# Choosing a material for a sharp colour

A batch of nanocrystals never has a single radius, so it never has a single colour. Suppose the radii scatter by ±5 % and the transition energy may scatter by no more than ±50 meV. Each 1 % of radius may then cost at most 10 meV. The figure shows this cost for three semiconductors, calculated for an electron and a hole that attract each other inside a sphere with impenetrable walls. Follow each dashed line upward from the energy axis and note which curves it meets below 10 meV.

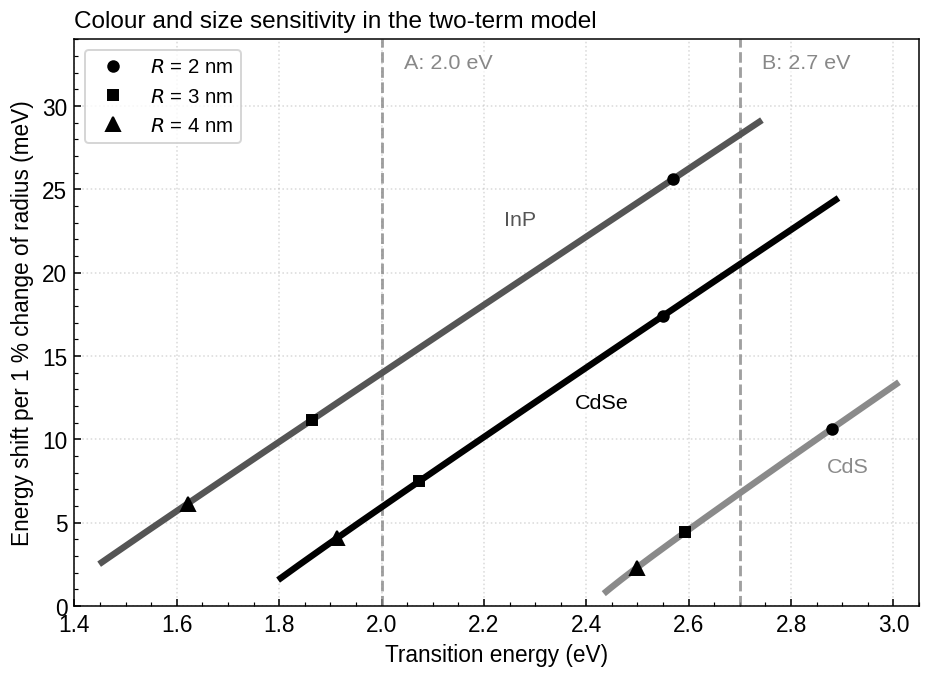

Each line meets only one curve below the limit, and it is a different material each time. Line A never meets the CdS curve at all: the bulk gap of CdS, 2.42 eV, is already too large, and confinement adds to it.

The reason lies in how the energy is built. The transition energy is $E = E_g + K - U$, where $E_g$ is the bulk gap, $K \propto 1/R^2$ the kinetic energy of confinement and $U \propto 1/R$ the electron–hole attraction. If the radius $R$ shrinks by 1 %, $K$ grows by 2 % and $U$ by 1 %, so the shift is

$$S \approx 0.02\,K - 0.01\,U = 0.02\,(E - E_g) + 0.01\,U .$$

The first term dominates over most of each curve. It explains why all three climb by roughly 20 meV per electronvolt, and it gives the design rule: **among these materials, take the one with the largest gap that still lies below the wanted energy.** The less of the colour that has to come from confinement, the less the radius matters.

With the material chosen, the colour fixes the radius. The markers bracket it: for line B, the crossing you selected lies between 2 and 3 nm.

Use the curves to rank materials, not to set a synthesis. For CdSe crystals of 2 nm radius, the model puts the transition about half an electronvolt too high.